## Model and result

Spins $s=\pm1$ occupy the sites $(m,n)$ of a triangular lattice in zero field. Bonds along axes 1, 2, 3 have vectors $(1,0)$, $(0,1)$, $(1,-1)$ and energies $-J_iss'$. Put $K_i=J_i/k_BT$, $t_i=\tanh K_i$ and $u=t_1t_2$, with $K_1,K_2>0$. On the infinite lattice, $\lambda=\lim Z^{1/N}$ is the partition function per site, $G(m,n)$ the spin correlation, and $G_i(r)$ its value $r$ steps along axis $i$.

We show that on the disorder variety

$$t_3=-t_1t_2 \tag{1}$$

the free-energy integrand is a squared modulus, and

$$\lambda=\frac{2\cosh K_1\cosh K_2}{\cosh K_3},\qquad G_1=t_1^r,\quad G_2=t_2^r,\quad G_3=u^r. \tag{2}$$

These are the correlations of Ising chains. Across the variety, the decay of $G_3$ changes from monotonic to oscillatory.

Both routes use the abbreviations $c_i=(1-t_j^2)(1-t_k^2)$, with $(i,j,k)$ a permutation of $(1,2,3)$, and

$$p=\frac{t_1(1-t_2^2)}{1-u^2},\qquad q=\frac{t_2(1-t_1^2)}{1-u^2},\qquad 1-p-q=\frac{(1-t_1)(1-t_2)}{1+u}>0. \tag{3}$$

**The given couplings.** For $J_1=J_2=J>0$, $J_3=-J/2$ and $K=J/k_BT$, condition (1) is $\tanh(K/2)=\tanh^2K$, or $e^K=\cosh2K$. With $w=e^K$ it becomes $(w-1)(w^3-w^2-w-1)=0$. The cubic has one positive root, $w=$ 1.839, so the disorder point is at $k_BT_D/J=$ 1.641. There $t_1=$ 0.5437, $u=$ 0.2956 and $\lambda=2\sqrt w=$ 2.712. The sum $t_3+u$ has the sign of $\cosh2K-e^K$: positive below $T_D$, negative above.

## Route 1: factorising the Pfaffian solution

**Free energy.** The Houtappel–Wannier formula is

$$\ln\lambda=\ln\Big(2\prod_i\cosh K_i\Big)+\frac1{8\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\ln D\;d\theta_1\,d\theta_2, \tag{4}$$

$$D=\prod_i(1+t_i^2)+8t_1t_2t_3-2\sum_it_ic_i\cos\theta_i,\qquad\theta_3=\theta_1+\theta_2 .$$

Under (1), the products $t_ic_i$ equal $(1-u^2)^2$ times $p$, $q$ and $-pq$. The constant term is

$$1-6u^2+u^4+(t_1^2+t_2^2)(1+u^2)=(1-u^2)^2(1+p^2+q^2).$$

Hence

$$D=(1-u^2)^2\,\big|1-pe^{i\theta_1}-qe^{-i\theta_2}\big|^2. \tag{5}$$

Since $p+q<1$, the logarithm of $1-pe^{i\theta_1}-qe^{-i\theta_2}$ has a uniformly convergent power series. No term is constant in the angles, so its integral vanishes. Thus $\lambda=2(1-u^2)\prod_i\cosh K_i$, and $1-u^2=1/\cosh^2K_3$ gives $\lambda$ in (2).

**Correlations on the variety.** Stephenson's Toeplitz formula gives $G_i(r)$ as the $r\times r$ determinant $\det[\varphi_{\mu-\nu}]$. Here $\varphi_\mu$ is the coefficient of $z^\mu$, on $|z|=1$, in

$$\varphi(z)=-\frac1z\left[\frac{(1-\alpha z)(1-\beta z)}{(1-\alpha/z)(1-\beta/z)}\right]^{1/2},\qquad \alpha+\beta=\frac{a_i}{c_i},\quad\alpha\beta=t_i^2, \tag{6}$$

with $a_i=2t_i(1+t_j^2)(1+t_k^2)+4t_jt_k(1+t_i^2)$. The square root is the phase factor of its numerator. Multiplying out shows that

$$a_i-2t_ic_i=4(t_j+t_it_k)(t_k+t_it_j),\qquad a_i+2t_ic_i=4(t_i+t_jt_k)(1+t_1t_2t_3). \tag{7}$$

Under (1), the first expression vanishes for $i=1,2$ and the second for $i=3$. So $\alpha=\beta$, with the values $t_1$, $t_2$ and $u$ on the three axes. Then

$$\varphi=\frac{\alpha-1/z}{1-\alpha/z}$$

contains no positive power of $z$, and $\varphi_0=\alpha$. The matrix is triangular with determinant $\alpha^r$, which completes (2).

**Correlations off the variety.** Take axis 3 and the given couplings. By (7),

$$\alpha,\beta=|t_3|\big(\gamma\pm\sqrt{\gamma^2-1}\big),\qquad\gamma=\frac{a_3}{2|t_3|c_3}=\frac{2\sinh^22K}{e^{2K}-1}-1. \tag{8}$$

Below $T_D$, $\gamma>1$ and the roots are real and positive. Their product is less than 1, and

$$(1-\alpha)(1-\beta)=(1+|t_3|)^2\,(1-e^{-2K}\sinh^22K).$$

Both therefore stay below 1 down to the critical point $\sinh2K=e^K$, at $k_BT_c/J=$ 1.342. Above $T_D$, $|\gamma|<1$ and $\alpha,\beta=|t_3|e^{\pm i\kappa}$ with $\cos\kappa=\gamma$.

For $|\alpha|,|\beta|<1$, Wu's extension of Szegő's theorem to winding number $-1$ gives the leading term at large $r$:

$$G_3(r)\simeq E\oint\frac{dz}{2\pi i z}\,\frac{z^r}{\sqrt{(1-\alpha z)(1-\beta z)(1-\alpha/z)(1-\beta/z)}},$$

where $E=[(1-\alpha^2)(1-\beta^2)(1-\alpha\beta)^2]^{1/4}$. Shrinking the unit circle onto the cut from $\beta$ to $\alpha$ gives

$$G_3(r)\simeq\frac E\pi\int_0^\pi\frac{v^r\,d\chi}{\sqrt{(1-\alpha v)(1-\beta v)}},\qquad v=\frac{\alpha+\beta}2+\frac{\alpha-\beta}2\cos\chi. \tag{9}$$

For real roots this is a positive mixture of decaying exponentials, so it falls monotonically. At large $r$ the end $\chi=0$ dominates, with $v^r\simeq\alpha^r\exp[-r(1-\beta/\alpha)\chi^2/4]$. For conjugate roots the two ends give conjugate contributions. With $B=E\,[\pi(1-\beta/\alpha)(1-\alpha^2)(1-\alpha\beta)]^{-1/2}$, the Gaussian integrals yield

$$G_3(r)\simeq\begin{cases}B\,\alpha^r/\sqrt r, & T_c<T<T_D,\\[4pt] 2|B|\,|t_3|^r\cos(\kappa r+\arg B)/\sqrt r, & T>T_D.\end{cases} \tag{10}$$

The oscillation sets in at $T_D$ with $\kappa=0$. The determinants formed from (6) give:

| $k_BT/J$ | $G_3(1)$ | $G_3(2)$ | $G_3(3)$ | $G_3(4)$ |
|---|---|---|---|---|
| 1.5 | 0.409 | 0.194 | 0.100 | 0.0547 |
| 1.641 | 0.296 | 0.0874 | 0.0258 | 0.00763 |
| 2 | 0.146 | 0.00239 | −0.00526 | −0.00148 |

In the last row $\kappa=$ 0.918 radians per step, and the correlation turns negative at $r=3$.

The decay rate $-\ln|\alpha|$ of $G_3$ has a kink at $k_BT_D/J=$ 1.641, where it meets $-\ln|\beta|$ at the value 1.22 per step. The plot shows both rates and the wave number $\kappa$ against temperature, from (8) with $J_1=J_2=J$ and $J_3=-J/2$. Below $T_D$ the decay rate rises from zero at $T_c$ and there is no oscillation; above it both rates equal $-\ln|t_3|$, and $\kappa$ grows continuously from zero.

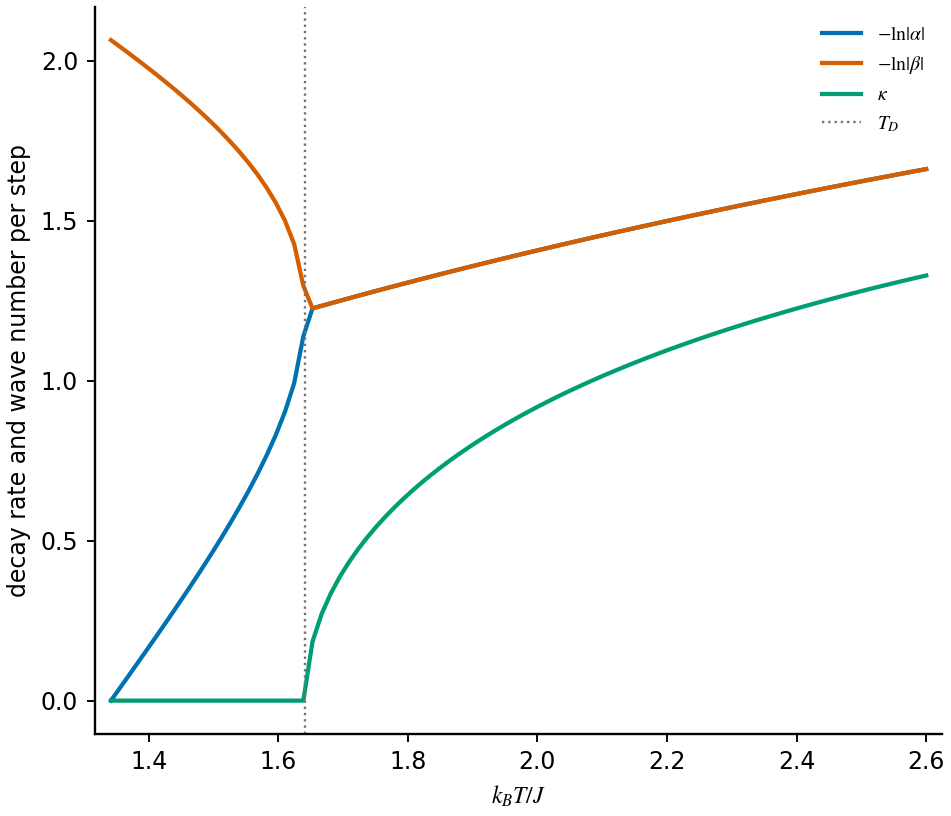

## Route 2: summing the spins row by row

**Partition function.** Arrange the lattice in rows along axis 3, each a ring of $L$ spins. The spin $s$ at $(m,n)$ has two parents in the preceding row: $s'$ at $(m-1,n)$ and $s''$ at $(m,n-1)$. The triangles $(s,s',s'')$ contain every bond once, and each has the weight

$$W=(1+t_1ss')(1+t_2ss'')(1+t_3s's'')\prod_i\cosh K_i .$$

Summing over $s$ gives

$$\sum_sW=2\,[1+ut_3+(u+t_3)s's'']\prod_i\cosh K_i .$$

Under (1) the parents drop out, leaving $\Lambda=2\cosh K_1\cosh K_2/\cosh K_3$.

Take a cylinder of $M$ rows and omit the axis-3 bonds of the last row. Summing the rows from last to first gives $Z=2^L\Lambda^{L(M-1)}$. The omitted bonds change $\ln Z$ by at most $L|K_3|$, so $\lambda=\Lambda$.

**Correlations on the variety.** The normalised weight is a transition probability from one row to the next:

$$P(s|s',s'')=\frac W\Lambda=\frac{(1+t_1ss')(1+t_2ss'')}{2(1+us's'')}=\frac{1+s(ps'+qs'')}2. \tag{11}$$

Give one row the chain distribution, proportional to $\prod_j(1+us_js_{j+1})$. It cancels the denominators in (11), so this row and the next form a zigzag Ising chain with alternating couplings $K_1,K_2$. Summing out the older row reproduces the chain distribution, which is therefore stationary. Since $P>0$, the Perron–Frobenius theorem makes it the distribution of rows far from the first. The zigzag is invariant under the inversion that exchanges its rows, so the reversed process has the same form.

Now move a corner of the zigzag from $(m-1,n-1)$ to $(m,n)$. Summing over the old corner gives a factor $1+us's''$, which cancels the denominator of $P$ and leaves an Ising chain on the new path. Repeated moves reach every staircase of steps $(1,0)$ and $(0,-1)$. For $L\to\infty$ the bond products along a chain are independent, with means $t_1$ and $t_2$. Therefore

$$G(m,-n)=t_1^mt_2^n\qquad(m,n\ge0), \tag{12}$$

which contains the three correlations in (2). The restriction on direction is needed, since (11) gives $G(1,1)=pt_2+qt_1=u+uc_3/(1-u^2)>t_1t_2$.

**The squared modulus.** By (11), $\xi=s-ps'-qs''$ has zero mean given the earlier rows and the other spins of its own row. The $\xi$ at different sites are thus uncorrelated, with variance $\langle\xi s\rangle=1-pt_1-qt_2$. Fourier transformation gives

$$\sum_{m,n}G(m,n)\,e^{i(m\theta_1-n\theta_2)}=\frac{1-pt_1-qt_2}{|1-pe^{i\theta_1}-qe^{-i\theta_2}|^2}.$$

The modulus of (5) appears here as the inverse structure factor.

**Crossing the variety.** Let $\varepsilon=K_3+\operatorname{artanh}u$, which has the sign of $t_3+u$. At fixed $K_1,K_2$, the derivative $\partial G_3/\partial\varepsilon$ is the covariance of $s_0s_r$ with the sum of all axis-3 bond products. We evaluate it at $\varepsilon=0$.

Put $Q_d=\sum_js_js_{j+d}$ within a row, so that $Q_0$ is constant. By (11), for $d\ge1$ the conditional mean of $Q_d$ in the next row is $(p^2+q^2)Q_d+pq(Q_{d+1}+Q_{d-1})$. Iteration converges because $p+q<1$. The sum of $Q_1$ over the present and all later rows thus has conditional mean $\sum_{d\ge1}g_dQ_d$ plus a constant, where

$$(1-p^2-q^2)g_d-pq(g_{d+1}+g_{d-1})=\delta_{d1},\qquad g_0=0 .$$

Since $1-p^2-q^2=pq(u+1/u)$, the decaying solution is $g_d=u^d/(pq)$ for $d\ge1$. Earlier rows contribute as much as later ones, by reversal. Counting the present row once,

$$\frac{\partial G_3}{\partial\varepsilon}=\frac2{pq}\sum_{d\ge1}u^d\operatorname{Cov}(s_0s_r,Q_d)-\operatorname{Cov}(s_0s_r,Q_1).$$

A pair spanning $d$ bonds, $\ell$ of them inside $[0,r]$, has covariance $u^{r+d}(u^{-2\ell}-1)$ with $s_0s_r$. With $\eta=1/(1-u^2)$, the last covariance is therefore $ru^{r-1}/\eta$. In the sum over $d$, each overlapping pair contributes $u^r(u^{2(d-\ell)}-u^{2d})$.

- The terms $u^{2(d-\ell)}$ total $\tfrac12(r-1)(r-2)+2(r-1)\eta+\eta^2$. These parts count overlaps touching neither, one or both ends of $[0,r]$; each touched end can be prolonged with total weight $\eta$.
- The terms $u^{2d}$ total $\sum_d(r+d-1)u^{2d}=(r-1)u^2\eta+u^2\eta^2$.

The difference is $\tfrac12r(r-1)+r\eta$, so

$$\frac{\partial\ln G_3}{\partial\varepsilon}=\frac{r(r-1)+2r\eta}{pq}-\frac r{u\eta}.$$

The second difference in $r$ gives, for $r\ge1$,

$$\ln\frac{G_3(r+1)\,G_3(r-1)}{G_3(r)^2}=\frac{2\varepsilon}{pq}+O(\varepsilon^2). \tag{13}$$

For a positive mixture of distinct decaying exponentials, $G(r+1)G(r-1)-G(r)^2$ is positive by the Cauchy–Schwarz inequality. For a damped cosine $\rho^r\cos(\kappa r+\phi)$ it equals $-\rho^{2r}\sin^2\kappa<0$. Equation (13) thus has the sign of monotonic exponential decay just below $T_D$ and that of a damped oscillation just above, where it rules out a positive mixture.

For the given couplings, $2/(pq)=$ 11.4 at $T_D$. By (7), $\gamma-1=2\varepsilon/(pq)+O(\varepsilon^2)$, so the same quantity controls the change in both routes.

## What each route assumes

**Both routes** assume uniform nearest-neighbour couplings, zero field, finite $K_1,K_2>0$ and the infinite-lattice limit.

**Route 1** takes the two Pfaffian formulas (4) and (6) as known. On the variety it needs just algebra and the inequality (3). Off the variety it also uses Wu's theorem, which requires $|\alpha|,|\beta|<1$, that is $T>T_c$. Equation (10) holds along axis 3 for the given couplings, as $r\to\infty$ at fixed $T\ne T_D$.

**Route 2** uses no Pfaffian formula. It needs condition (1), which turns the triangle weight into a transition probability, and the Perron–Frobenius theorem on a cylinder with $M\to\infty$ before $L\to\infty$. For (13) it also assumes that the derivative in $\varepsilon$ commutes with these limits. It locates the change of decay to first order in $\varepsilon$ at fixed $r$; the cosine law at finite distance from the variety rests on Route 1.